# Löwdin orbitals as the closest orthonormal set: limits and scaling

## Statement

Let $\phi_1,\dots,\phi_n$ be linearly independent orbitals, written as a row $\phi$. Their overlap matrix $S_{ab}=\langle\phi_a|\phi_b\rangle$ has eigenvalues $\lambda_i>0$, and $S^{\pm1/2}$ denotes the positive roots. The Löwdin orbitals
$$\psi=\phi\,S^{-1/2}$$
have three properties.

1. They are orthonormal.
2. They turn $Hc=ESc$ into $H'd=Ed$ with the Hermitian matrix $H'=S^{-1/2}HS^{-1/2}$ and the same eigenvalues.
3. Among all orthonormal sets $\chi_1,\dots,\chi_n$ they alone minimise $D[\chi]=\sum_a\|\chi_a-\phi_a\|^2$ (Carlson–Keller theorem). The minimum is
$$D=\sum_i\bigl(1-\sqrt{\lambda_i}\bigr)^2 .$$

**Equivalent pair.** Take two real normalised orbitals with overlap $0<s<1$, $H_{11}=H_{22}=\varepsilon$ and $H_{12}=t$. Then $\psi_1=p\,\phi_1-q\,\phi_2$ and $\psi_2=p\,\phi_2-q\,\phi_1$, with
$$p,q=\tfrac12\left(\frac1{\sqrt{1-s}}\pm\frac1{\sqrt{1+s}}\right),\qquad \kappa=\frac qp=\frac{1-\sqrt{1-s^2}}{s},$$
$$D=4-2\sqrt{1+s}-2\sqrt{1-s},$$
$$t'=\frac{\tau}{1-s^2},\qquad \varepsilon'=\varepsilon-s\,t',\qquad \tau=t-s\varepsilon .$$

## Dimensional analysis

In three dimensions an orbital carries the dimension length$^{-3/2}$, so $S$, $\kappa$ and $D$ are pure numbers. For the pair, $\kappa$ and $D$ depend on $s$ alone.

A shift of the energy zero by $u$ sends $\varepsilon\to\varepsilon+u$ and $t\to t+su$. It leaves $\tau$ unchanged. Hence $t'$ and $\varepsilon'-\varepsilon$ are each $\tau$ times a function of $s$: both scale linearly with $\tau$, from small to large values.

## Regimes of the overlap

With $\delta=1-s$, the leading terms and first corrections are:

| Quantity | $s\to0$ | $\delta\to0$ |
|---|---|---|
| $\kappa$ | $s/2+s^3/8$ | $1-\sqrt{2\delta}+\delta$ |
| $D$ | $s^2/2+5s^4/32$ | $4-2\sqrt2-2\sqrt\delta+\delta/\sqrt2$ |
| $t'/\tau$ | $1+s^2$ | $1/(2\delta)+1/4$ |

For $\kappa$ and $D$ the leading $\delta$ form includes the constant and the $\sqrt\delta$ term.

A crossover is the overlap at which the two leading forms agree. It lies at $s=1/2$ for $t'/\tau$, and at $s=2(\sqrt2-1)=$ 0.828 for both $\kappa$ and $D$. With the first corrections included, the two forms of $D$ cross at $s=$ 0.670.

## The H₂ 1s pair

The model has two fixed protons at distance $R$, 1s orbitals $\phi=e^{-r/a_0}/\sqrt{\pi a_0^3}$ on each, and the Hamiltonian of one electron in the field of both protons. Electron and proton repulsion are not part of it. With $\rho=R/a_0$ and the Hartree energy $E_h$,
$$s=e^{-\rho}\left(1+\rho+\frac{\rho^2}3\right),\qquad \frac{\tau}{E_h}=sJ-K,$$
$$J=\frac{1-(1+\rho)e^{-2\rho}}\rho,\qquad K=(1+\rho)e^{-\rho}.$$

Everything now depends on the single number $\rho$:

| Quantity | $\rho\to0$ | $\rho\to\infty$ |
|---|---|---|
| $s$ | $1-\rho^2/6$ | $\tfrac13\rho^2e^{-\rho}(1+3/\rho)$ |
| $D$ | $4-2\sqrt2-2\rho/\sqrt6+\rho^2/(6\sqrt2)$ | $\tfrac1{18}\rho^4e^{-2\rho}(1+6/\rho)$ |
| $t'/E_h$ | $-1+\rho$ | $-\tfrac23\rho e^{-\rho}\bigl(1-3/(2\rho^2)\bigr)$ |
| $(\varepsilon'-\varepsilon)/E_h$ | $1-\rho$ | $\tfrac29\rho^3e^{-2\rho}(1+3/\rho)$ |

At fixed $\tau$ the hopping $t'$ diverges as $\delta\to0$. In the two-proton model $\tau$ vanishes as $-\rho^2E_h/3$, which cancels the divergence and leaves $t'\to-E_h$.

For $s=$ 0.75 the model gives:

| Quantity | Value |
|---|---|
| $\rho$ | 1.41 |
| $R$ | 0.746 Å |
| $p$ | 1.38 |
| $q$ | 0.622 |
| $\kappa$ | 0.451 |
| $D$ | 0.354 |
| $\tau$ | −3.61 eV |
| $t'$ | −8.26 eV |
| $\varepsilon'-\varepsilon$ | 6.19 eV |

**Position relative to the crossovers.** The hopping crossover $s=1/2$ corresponds to $\rho=$ 2.33, so the pair is on its large-overlap side. For $D$ the pair lies between the two crossovers. The leading forms give 0.281 (small $s$) and 0.172 (small $\delta$), and the first is nearer to $D$. The corrected forms give 0.331 and 0.348, and the second is nearer.

The error curves of the two leading forms of $D$ cross to the right of the pair, at $s=$ 0.828, and those of the two corrected forms to its left, at $s=$ 0.670. Plotted against the overlap is the amount by which each form falls short of the full $D$, on a logarithmic scale; the vertical line marks the pair at $s=$ 0.75.

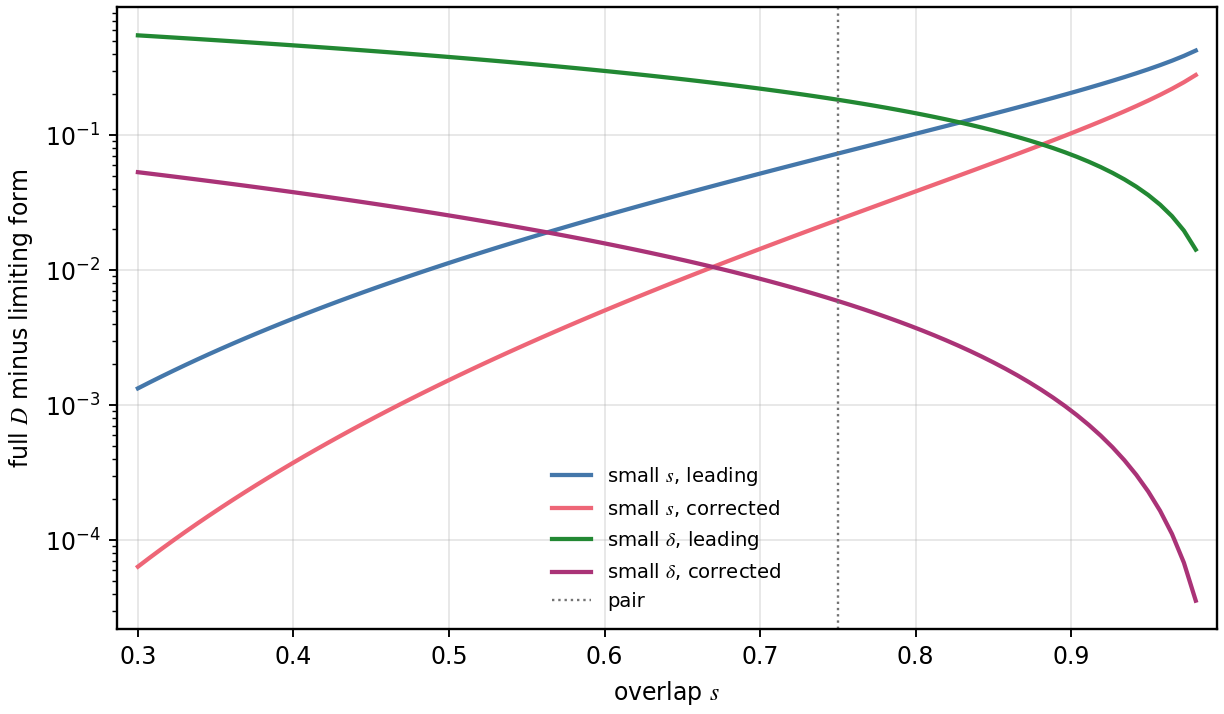

The forms $-1+\rho$ and $-\tfrac23\rho e^{-\rho}$ of $t'/E_h$ cross at $\rho=$ 0.763, below the pair's $\rho$. The leading large-$\rho$ form gives $t'/E_h=$ −0.229, against the full value −0.304. Its first correction changes the estimate to −0.0565, which is farther away: at this distance the large-$\rho$ expansion does not improve with its second term.

## Proofs

**Orthonormality and eigenvalues.** The overlap matrix of $\psi$ is $S^{-1/2}SS^{-1/2}=1$. Put $c=S^{-1/2}d$ in $Hc=ESc$ and multiply by $S^{-1/2}$ from the left. This gives $H'd=Ed$, and the step is reversible.

**Minimum and uniqueness.** Let $M_{ab}=\langle\psi_a|\chi_b\rangle$. Since $\phi=\psi S^{1/2}$,
$$D[\chi]=n+\operatorname{tr}S-2\operatorname{Re}\operatorname{tr}(S^{1/2}M).$$
By Bessel's inequality $\|Mv\|\le\|v\|$ for every vector $v$. Let the unitary $U$ diagonalise $S$, and set $N=U^\dagger MU$. Then $|N_{ii}|\le1$ and
$$\operatorname{Re}\operatorname{tr}(S^{1/2}M)=\sum_i\sqrt{\lambda_i}\,\operatorname{Re}N_{ii}\le\sum_i\sqrt{\lambda_i}.$$
Therefore $D[\chi]\ge\sum_i(1+\lambda_i-2\sqrt{\lambda_i})=\sum_i(1-\sqrt{\lambda_i})^2$. Because $\lambda_i>0$, equality requires every $N_{ii}=1$. The columns of $N$ have norm at most 1, so $N=1$ and $M=1$. Then $\langle\psi_a|\chi_a\rangle=1$ for unit vectors, which means $\chi_a=\psi_a$.

**Pair formulas.** The eigenvectors $(1,\pm1)/\sqrt2$ of $S$ have $\lambda_\pm=1\pm s$, which gives $p$, $q$ and $D$. They also diagonalise $H$, so $E_\pm=(\varepsilon\pm t)/(1\pm s)$. Half the sum and half the difference of $E_+$ and $E_-$ are
$$\varepsilon'=\frac{\varepsilon-st}{1-s^2},\qquad t'=\frac{t-s\varepsilon}{1-s^2},$$
and the first equals $\varepsilon-st'$.

**Expansions in the overlap.** For small $s$, use $\sqrt{1+s}+\sqrt{1-s}=2-s^2/4-5s^4/64-\dots$ and $\sqrt{1-s^2}=1-s^2/2-s^4/8-\dots$. For small $\delta$, use $\sqrt{1+s}=\sqrt2\,(1-\delta/4-\dots)$ and $1-s^2=2\delta(1-\delta/2)$.

**Crossovers.** For the hopping, $1=1/(2\delta)$ gives $s=1/2$. For $D$, the condition $s^2/2=4-2\sqrt2-2\sqrt\delta$ is met by $\sqrt\delta=\sqrt2-1$, where both sides equal $6-4\sqrt2$. The difference of the two sides has derivative $s-1/\sqrt{1-s}<0$, so this root is the only one. For $\kappa$, the condition $s/2=1-\sqrt{2\delta}$ becomes $z^2-4z+2=0$ with $z=\sqrt{2\delta}$. Its root below $\sqrt2$ is $z=2-\sqrt2$, which gives the same $\delta=3-2\sqrt2$.

**Two-proton integrals.** Let $r_a,r_b$ be the distances to the protons in units of $a_0$, and set $u=(r_a+r_b)/\rho$, $v=(r_a-r_b)/\rho$. The volume element, integrated over the azimuth, is $2\pi(\rho/2)^3(u^2-v^2)\,du\,dv$. Hence
$$s=\frac{\rho^3}4\int_1^\infty\!du\int_{-1}^1\!dv\,e^{-\rho u}(u^2-v^2),$$
$$K=\langle\phi_a|r_a^{-1}|\phi_b\rangle=\frac{\rho^2}2\int_1^\infty\!du\int_{-1}^1\!dv\,e^{-\rho u}(u-v).$$
Newton's shell theorem gives
$$J=\langle\phi_a|r_b^{-1}|\phi_a\rangle=\frac1\rho\int_0^\rho4x^2e^{-2x}dx+\int_\rho^\infty4xe^{-2x}dx .$$
These integrals yield the stated forms. Each 1s orbital is an eigenfunction of its own atom with energy $-E_h/2$, so $\varepsilon=-E_h(1/2+J)$ and $t=-E_h(s/2+K)$. Therefore $\tau=E_h(sJ-K)$.

**Expansions in the distance.** For small $\rho$,
$$s=1-\frac{\rho^2}6+\frac{\rho^4}{24}-\dots,\qquad \frac{\tau}{E_h}=-\frac{\rho^2}3+\frac{\rho^3}3+\dots$$
Since $1-s^2=\rho^2/3+O(\rho^4)$, the quotient is $t'/E_h=-1+\rho+\dots$. For large $\rho$, $J=1/\rho$ up to terms in $e^{-2\rho}$, so
$$\frac{\tau}{E_h}=e^{-\rho}\left(-\frac{2\rho}3+\frac1\rho\right)$$
up to terms in $e^{-3\rho}$. The remaining entries follow from the small-$\delta$ form of $D$ with $\delta=\rho^2/6-\dots$ for small $\rho$, from $D=s^2/2+\dots$ for large $\rho$, and from $\varepsilon'-\varepsilon=-st'$.